Dear colleague,

The first argument in this letter is wrong. It concludes that particles which repel at every distance cannot form clusters, and I shall show you where it fails and by how much.

Take classical particles in a plane of large area A with periodic boundaries. They interact through an assumed model potential, the generalized exponential model GEM-n,

v(r) = ε exp[−(r/σ)ⁿ], with ε > 0.

All numbers below belong to this model with n = 4. The force is repulsive at every r > 0, and complete overlap costs the finite energy ε. The temperature T is in energy units, ρ₀ is the mean number density and Λ is the thermal wavelength. My statements about phases rest on the mean-field (random-phase) free energy functional

F = T ∫ ρ(r)[ln(ρ(r)Λ²) − 1] d²r + ½ ∬ ρ(r) v(|r − r′|) ρ(r′) d²r d²r′.  (1)

With J₀ the Bessel function, the Fourier transform of the potential is

ṽ(k) = 2π ∫ r J₀(kr) v(r) dr, with r from 0 to ∞.

For n = 4, ṽ(0) = ½π^(3/2) εσ² = 2.78 εσ².

The wrong attempt

Write ρ(r) = ρ₀ + δρ(r) with ∫ δρ d²r = 0. The terms linear in δρ drop out, and the excess over the free energy F₀ of the uniform fluid is

F − F₀ = T ∫ ρ ln(ρ/ρ₀) d²r + W,
W = ½ ∬ δρ(r) v(|r − r′|) δρ(r′) d²r d²r′.  (2)

The first term is non-negative, because y ln y ≥ y − 1 for y = ρ/ρ₀. Now argue that gathering particles cannot lower the energy unless they attract. Since v is positive and repulsive everywhere,

W ≥ 0 for every δρ.  (3, wrong)

Both terms then oppose any modulation. Density waves cost at least as much as in an ideal gas, so the structure factor obeys S(k) ≤ 1. The wrong answer is that the fluid stays uniform at every density and temperature, with no cluster phase.

The symptom

Line (3) makes the uniform energy per particle, ½ρ₀ṽ(0) = 1.39 ρ₀εσ², a lower bound. You can break this bound by hand. Stack the particles on the sites R of a hexagonal lattice of spacing a, with N_c = (√3/2)a²ρ₀ particles per site. The interaction term of (1) gives the energy per particle

e = (√3/4) a²ρ₀ [ε + Σ v(|R|)],  (4)

where ε accounts for a particle's own stack and the sum runs over R ≠ 0. For the trial spacing a = 1.4 σ this is 0.958 ρ₀εσ², which lies 31 percent below the supposed bound. Each particle pays for full overlap with its own stack, but saves more by being far from all the others. Line (3) concerns the energy alone, so the entropy cost of stacking cannot rescue it.

The faulty line

Equation (2) is sound; the fault is (3). Because δρ takes both signs, a positive v does not make the integrand of W positive.

Take three narrow blobs of δρ on a line, a distance d apart, with weights μ, −2μ and μ. With x = (d/σ)ⁿ, and in the limit of narrow blobs,

W = μ²ε [3 − 4 exp(−x) + exp(−2ⁿx)] = μ²ε (4 − 2ⁿ)x + O(x²).

For every n > 2 this is negative at small d, with no attraction anywhere.

The mended derivation

Insert a weak wave δρ = B cos(k·r) into (2). To second order in B,

F − F₀ = (AB²/4) [T/ρ₀ + ṽ(k)].  (5)

Different waves contribute additively to W, by Parseval's theorem. Hence (3) holds if and only if ṽ(k) ≥ 0 at every nonzero k. For n = 2 the transform πεσ² exp(−k²σ²/4) is positive, and (1) has no crystal. For n > 2 the three blobs prove that ṽ has negative parts.

An instability at k → 0 does need attraction, since ṽ(0) < 0 requires v < 0 somewhere. The slip carries this requirement over to finite k, where J₀ changes sign and a repulsion suffices.

For n = 4 the minimum of ṽ lies at k* = 5.10/σ, where ṽ(k*) = −0.157 εσ². The direct correlation function of (1) is −v/T, so the Ornstein–Zernike relation gives S(k) = 1/[1 + ρ₀ṽ(k)/T]. The peak S(k*) diverges, and the bracket in (5) vanishes, on the lambda line

T_λ = ρ₀|ṽ(k*)|.  (6)

Below T_λ the uniform fluid is unstable.

To find the crystal, take three wave vectors g₁, g₂, g₃ of equal length G that add up to zero, and use the hexagonal trial density

ρ(r) = ρ₀ exp(bψ)/Z, with ψ = cos(g₁·r) + cos(g₂·r) + cos(g₃·r).

Here b > 0 measures the localization and Z is the cell average of exp(bψ). Expand each of the three exponential factors in modified Bessel functions I_l(b). The Fourier coefficient of exp(bψ) at pg₁ + qg₂ is then

Z(p,q) = Σ I_(l+p)(b) I_(l+q)(b) I_l(b),

summed over all integers l, and Z = Z(0,0). The first three shells of reciprocal vectors have six members each and lengths G, √3G and 2G. On them ρ/ρ₀ has the amplitudes η₁ = Z(1,0)/Z, η₂ = Z(1,−1)/Z and η₃ = Z(2,0)/Z. I truncate W after these shells. The excess free energy per particle from (2) becomes

Δf = T s + ρ₀U,  (7)
s = 3bη₁ − ln Z,
U = 3[ṽ(G)η₁² + ṽ(√3G)η₂² + ṽ(2G)η₃²].

Neither s nor the amplitudes depend on G. I fix G by minimizing the first-shell term, which gives G = k* and therefore

a = 4π/(√3 k*) = 1.42 σ,
N_c = 8π²ρ₀/(√3 k*²) = 1.76 ρ₀σ².  (8)

With this choice the spacing is independent of density, and compression raises the mean occupancy of the sites in proportion to ρ₀.

I define freezing by equal free energies of fluid and crystal at the same mean density. Since s > 0, the crystal wins when T < −ρ₀U/s for some b. Thus

T_f = C ρ₀|ṽ(k*)|,  (9)

where C is the maximum over b of −U/(s|ṽ(k*)|).

At small b we have η₁ = b/2 + b²/4 + … and s = 3b²/4 + b³/2 + …, while η₂ and η₃ are of order b². The ratio to be maximized starts as 1 + b/3, so C > 1: on cooling, the fluid freezes before it reaches the lambda line. The numerical maximum lies at b = 0.80 and gives C = 1.15 for this potential, lattice and trial family. At T_f the amplitude η₁ jumps from zero to 0.47, so the transition is of first order.

The size of the error

Set T/ε = 1. The wrong attempt allows no transition at any density. Equation (9) puts freezing at ρ₀σ² = 5.53, with 9.7 particles per site, and (6) makes the fluid unstable beyond ρ₀σ² = 6.38.

At ρ₀σ² = 5, below the freezing density, the attempt demands S(k) ≤ 1. The mended fluid has S(k*) = 4.63, so the supposed ceiling is exceeded by that factor. Its long-wavelength value is S(0) = 0.067, below the ceiling, so a measurement of the compressibility would not reveal the mistake to you.

Against the supposed ceiling S = 1, the figure sets the mended S(k) = 1/[1 + ρ₀ṽ(k)/T] at T/ε = 1, for ρ₀σ² = 5 and 2.5. Both curves stay below the ceiling at long wavelengths and rise above it in the same range of k, where ṽ(k) is negative. Compression raises the peak from 1.64 to 4.63 but leaves it at k* = 5.10/σ.

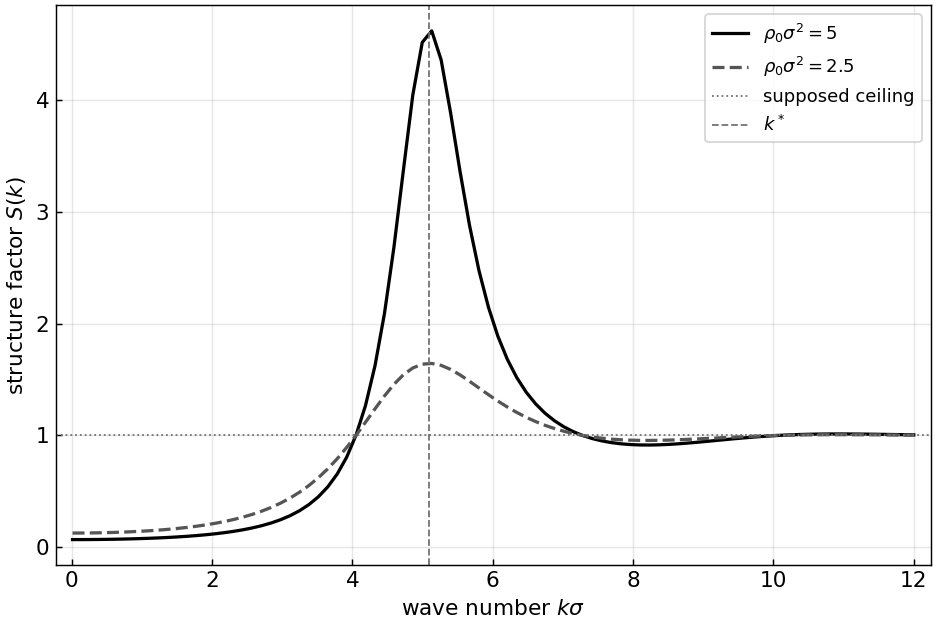

At ρ₀σ² = 8 the attempt predicts a uniform fluid with η₁ = 0. Minimizing (7) over b gives instead a hexagonal crystal with η₁ = 0.78 and 14.0 particles per site. Its free energy lies 0.54 T per particle below that of the fluid. At this b, letting G minimize all three terms of U shortens a by 1.1 percent. Adding the next shell, twelve vectors of length √7 k*, changes U by 0.04 percent.

Within (1), the test to apply to your pair potential is therefore the sign of ṽ(k). A negative minimum at finite k makes the uniform fluid unstable once ρ₀ exceeds T/|ṽ(k*)|, even if the force is repulsive at every distance.